# Union of two odd alternant radicals: response to changes in the links

## Statement

**Conventions.** In the Hückel model used here every carbon has the Coulomb integral $\alpha$, bonded neighbours have the resonance integral $\beta<0$, overlap is zero, and the π energy is the sum of the orbital energies of the electrons. The atoms of an alternant fall into a starred and an unstarred set, with no bond inside either set.

A and B are neutral odd alternant radicals with one π electron per atom. In each, the starred atoms outnumber the unstarred by one, and there is a single nonbonding molecular orbital (NBMO), of energy $\alpha$. The normalised real NBMO coefficients are $a_r$ and $b_s$. Union joins atoms $r$ of A to atoms $s$ of B through links with resonance integrals $\lambda t_{rs}\beta$. The real weights $t_{rs}$ describe the individual links, and $\lambda>0$ scales them together. An ordinary bond has $\lambda=t_{rs}=1$.

**Dewar's result.** To first order in $\lambda$ the two NBMOs split into the levels $\alpha\pm\lambda\beta|M|$, and the π energy changes by

$$\delta E=2\lambda\beta|M|+O(\lambda^2),\qquad M=\sum_{\text{links}}t_{rs}\,a_r b_s. \tag{1}$$

For ordinary bonds the first-order term is $2\beta\left|\sum a_rb_s\right|$. The *gain* $g=\delta E/(\lambda\beta)$ is positive for a stabilisation. It tends to $2|M|$ as $\lambda\to0$, and $g\ge 2|M|$ for every $\lambda>0$.

**Ring rule.** Let a methyl carbon be joined to one end of an odd chain. An equal link to the other end doubles $M$ if the resulting ring has $4n+2$ atoms and cancels it if the ring has $4n$ atoms.

**Question.** Benzyl has ring atoms C1 to C6 and the exocyclic atom C7, bonded to C1. Joining one end of allyl to C7 and the other to the ortho atom C2 gives naphthalene, with a first-order gain of 1.604. How does this gain respond when one feature of the union is changed and all other integrals keep their values?

**Answer.**

1. Strengthening the ortho link raises the gain. Cutting it removes one third of the gain, and inverting its sign removes two thirds.
2. The gain is twice as sensitive to the weight of the exocyclic link as to that of the ortho link.
3. Moving the ortho link to the meta atom removes one third of the gain. Moving it to the para atom removes two thirds.
4. Shortening allyl to methyl lowers the gain by 53 %, and lengthening it to pentadienyl lowers it by 73 %.

## Proof

By the pairing theorem, the levels of each radical other than its NBMO occur in pairs $\alpha\pm x\beta$. The bonding levels are doubly occupied and the NBMO holds one electron.

The link operator $V$ has no matrix element between two orbitals of the same fragment. The first-order shifts of all bonding levels add up to the trace of $V$ over these orbitals, which is therefore zero, even if a level of A coincides with one of B.

The two NBMOs are degenerate and are coupled by $\langle a|V|b\rangle=\lambda\beta M$. Degenerate perturbation theory requires the eigenvalues of

$$\begin{pmatrix}\alpha&\lambda\beta M\\ \lambda\beta M&\alpha\end{pmatrix},$$

which are $\alpha\pm\lambda\beta|M|$, with eigenfunctions $(a\pm b)/\sqrt2$. Since $\beta<0$, the lower level is $\alpha+\lambda\beta|M|$ for either sign of $M$. Both nonbonding electrons enter it, which gives (1).

For the inequality, fill the unperturbed bonding orbitals and the lower NBMO combination with two electrons each. These orbitals are orthonormal, and their energy differs from that of the separate radicals by $2\lambda\beta|M|$ at any $\lambda$. By the variation principle the ground state lies no higher. Division by the negative number $\lambda\beta$ gives $g\ge2|M|$.

**NBMO coefficients.** At energy $\alpha$ the secular equations are solved by an orbital that vanishes on the unstarred atoms and whose coefficients sum to zero around each of them. In a chain of $2m+1$ atoms the $m+1$ starred coefficients thus alternate in sign, and the end values are

$$b_{\text{first}}=\frac{1}{\sqrt{m+1}},\qquad b_{\text{last}}=\frac{(-1)^m}{\sqrt{m+1}}.$$

Methyl is the case $m=0$, with coefficient 1. Joined to one end of a chain with $m\ge1$, it gives $M=1/\sqrt{m+1}$. Joined to both ends, it gives $M=[1+(-1)^m]/\sqrt{m+1}$ and a ring of $2m+2$ atoms. Even $m$ means a $4n+2$ ring and a doubled sum, and odd $m$ a $4n$ ring and a zero sum. This proves the ring rule.

In benzyl the conditions are $a_2+a_4=0$, $a_4+a_6=0$ and $a_2+a_6+a_7=0$, so

$$a_7=\frac{2}{\sqrt7},\qquad a_2=a_6=-\frac{1}{\sqrt7},\qquad a_4=\frac{1}{\sqrt7},\qquad a_1=a_3=a_5=0.$$

Join the first atom of a chain to C7 with weight $u$, and the last to ring atom $r$ with weight $t$. Then

$$M=\frac{u\,a_7+(-1)^m\,t\,a_r}{\sqrt{m+1}}. \tag{2}$$

Naphthalene has $m=1$, $r=2$ and $u=t=1$, so $M=(2+1)/\sqrt{14}$. The two links act in phase: the exocyclic link supplies two parts of the sum and the ortho link one.

## The responses by reasoning

**1. Weight of the ortho link.** This link carries one part in three, so each unit of $t$ is worth one third of the reference gain. Equation (2) gives $M=(2+t)/\sqrt{14}$, and for $t>-2$ the slope of $2|M|$ is $2/\sqrt{14}$. At $t=0$ the product is 1-phenylbutadiene and two parts remain. At $t=-1$ the new ring contains one inverted resonance integral (a Möbius ring). The links then oppose each other and one part remains.

**2. Weight of the exocyclic link.** The coefficient at C7 is twice as large in modulus as that at C2, so the response doubles. Here $M=(2u+1)/\sqrt{14}$, and for $u>-1/2$ the slope of $2|M|$ is $4/\sqrt{14}$. At $u=-1/2$ the links cancel and the NBMOs remain degenerate. At $u=-1$ the modulus in (1) gives the same gain as at $t=-1$. This must be so, because reversing the signs of all allyl atomic orbitals turns one system into the other.

**3. Position of the second link.** The meta atom C3 is a node of the benzyl NBMO. A link there closes a seven-membered ring but adds nothing to $M$, so in first order it is equivalent to a cut link. The para coefficient equals the ortho coefficient with the opposite sign. A link to C4 closes an eight-membered ring and is equivalent in first order to the choice $t=-1$.

**4. Length of the chain.** Each pair of atoms added to the chain reverses the relative sign of its ends and spreads its NBMO over one more atom. With links to C7 and C2 the new ring has $2m+4$ atoms, and

$$M=\frac{2-(-1)^m}{\sqrt{7(m+1)}}.$$

The numerator is 3 for a $4n+2$ ring and 1 for a $4n$ ring. The cancellation is incomplete because the two benzyl coefficients differ in modulus. Methyl gives benzocyclobutadiene and pentadienyl gives benzocyclooctatetraene, both with numerator 1. Pentadienyl loses more because its end coefficients are smaller.

## The responses by calculation

Form the symmetric matrix with entries 1 for the bonds within the fragments, $\lambda u$ and $\lambda t$ for the links, and zero elsewhere. Its eigenvalues $x_k$, in descending order, give the orbital energies $\alpha+x_k\beta$. For $N$ atoms in all,

$$g(\lambda)=\frac{2}{\lambda}\sum_{k=1}^{N/2}\left[x_k(\lambda)-x_k(0)\right].$$

The table compares (1) with this diagonalisation for weak links, $\lambda$ = 0.001, and for full links, $\lambda=1$. The symbol $\Delta$ denotes the change from the first row.

| Change | $M$ | $2\lvert M\rvert$ | $\Delta(2\lvert M\rvert)$ | $\Delta g$, weak | $g$, full | $\Delta g$, full |
|---|---|---|---|---|---|---|
| none | $3/\sqrt{14}$ | 1.604 | 0 | 0 | 2.134 | 0 |
| $t=3/2$ | $7/(2\sqrt{14})$ | 1.871 | 0.267 | 0.268 | 2.753 | 0.619 |
| $t=0$ | $2/\sqrt{14}$ | 1.069 | -0.535 | -0.535 | 1.383 | -0.751 |
| $t=-1$ | $1/\sqrt{14}$ | 0.535 | -1.069 | -1.068 | 1.549 | -0.585 |
| $u=3/2$ | $4/\sqrt{14}$ | 2.138 | 0.535 | 0.535 | 2.904 | 0.769 |
| $u=0$ | $1/\sqrt{14}$ | 0.535 | -1.069 | -1.069 | 0.979 | -1.156 |
| meta link | $2/\sqrt{14}$ | 1.069 | -0.535 | -0.534 | 1.851 | -0.284 |
| para link | $1/\sqrt{14}$ | 0.535 | -1.069 | -1.068 | 1.566 | -0.568 |
| methyl | $1/\sqrt{7}$ | 0.756 | -0.848 | -0.847 | 1.661 | -0.474 |
| pentadienyl | $1/\sqrt{21}$ | 0.436 | -1.167 | -1.166 | 1.537 | -0.598 |

For weak links, all nine changes agree with the prediction to within 1 %. For full links, all nine have the predicted sign, and every row obeys $g\ge2|M|$. The exocyclic link remains the more sensitive: cutting it costs 1.54 times as much as cutting the ortho link, against the first-order factor of 2.

The inequality bounds each gain separately and does not fix the order of two gains. At $\lambda=1$ the remainder $g-2|M|$ is 0.314 for 1-phenylbutadiene, 1.015 for the Möbius ring and 1.032 for the para-linked system. The last two exceed the first by more than the first-order difference of 0.535. Adding an out-of-phase second link to the C7 link therefore lowers the gain in these two systems when the links are weak, as (1) predicts, but raises it at $\lambda=1$. At both link strengths, the in-phase closure to naphthalene gains more than either.

The gain $g(\lambda)$ from diagonalisation is compared in the figure with the first-order value $2|M|$ (horizontal lines) for these four unions of benzyl and allyl, with $u=1$ and $\lambda$ running from 0.001 to 1. Each curve starts at its first-order value and rises above it, and naphthalene stays highest throughout. The Möbius and para curves start together at 0.535, remain close to each other, and climb steeply enough to overtake 1-phenylbutadiene, which starts at 1.069, before the links reach full strength.

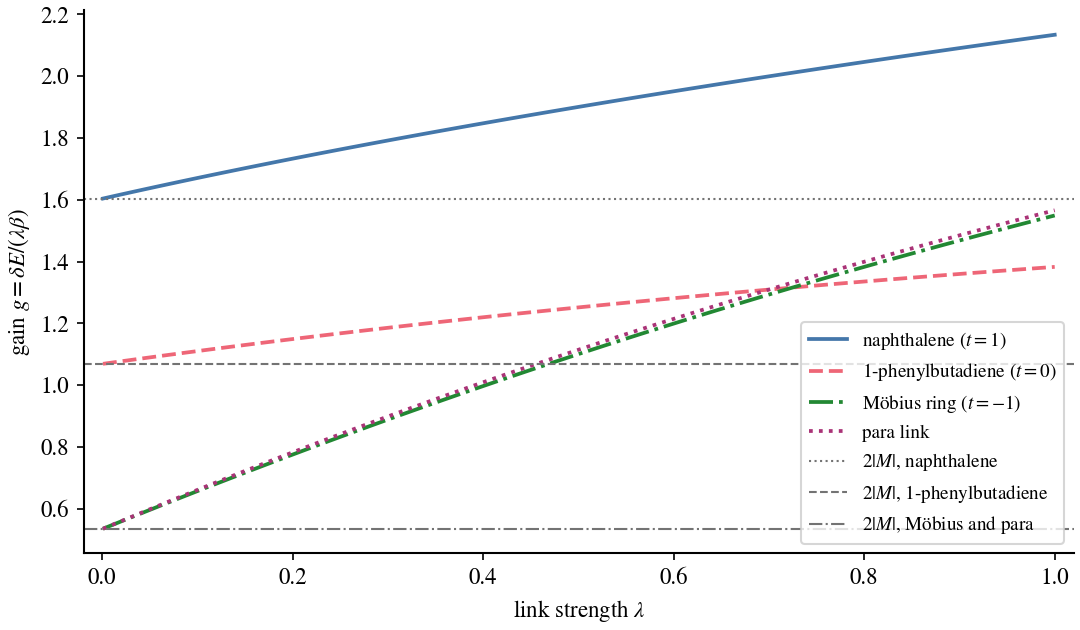

